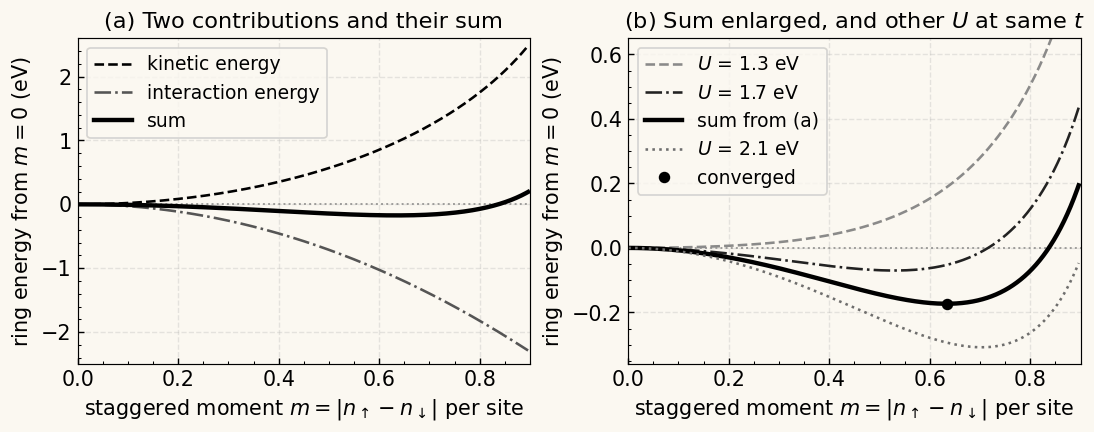

The thick curve in (b) carries no value of $U$, the on-site repulsion. You can recover it from the figure in three steps. The system is a half-filled six-site Hubbard ring with hopping $t$, treated in mean field with alternating up and down moments of size $m$.

**1. Find the contribution with a known shape.** With one electron per site, $n_\uparrow n_\downarrow = (1-m^2)/4$ in mean field. Summed over six sites and measured from $m=0$, the interaction energy is

$$E_\text{int} = -\tfrac{3}{2}\,U m^2 .$$

Test this on the dash-dotted curve in (a): its depth should grow fourfold between $m=0.4$ and $m=0.8$. The kinetic curve rises faster than a parabola, so it offers no such simple fit.

**2. Turn one reading into $U$.** Read the depth of the same curve at $m=0.8$ and divide by $1.5\times0.8^2=0.96$. Choose a large $m$, because a given reading error then matters less. Here, an error of 0.05 eV in depth shifts $U$ by only about 0.05 eV.

**3. Check it without the prefactor.** In (b), every curve has the same kinetic energy at a given $m$, so vertical distances between curves are proportional to differences in $U$. Go up the line $m=0.6$. The dotted curve lies near $-0.28$ eV, the thick one near $-0.17$ eV and the black dash-dotted one near $-0.06$ eV. The thick curve is therefore midway between two labelled values:

$$U \approx \frac{1.7+2.1}{2} = 1.9\ \text{eV}.$$

Your result from step 2 should agree.

**What the minimum can tell you.** The position of the dot fixes only the ratio $U/t$: scaling both parameters together stretches the energy axis but leaves the preferred $m$ unchanged. To get $U$ itself, you need an energy reading. That preferred moment belongs to the mean-field state; the exact ground state of this finite ring is a singlet, with no static moment on any site.

Time and hardware: the calculation behind this took 0.27 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
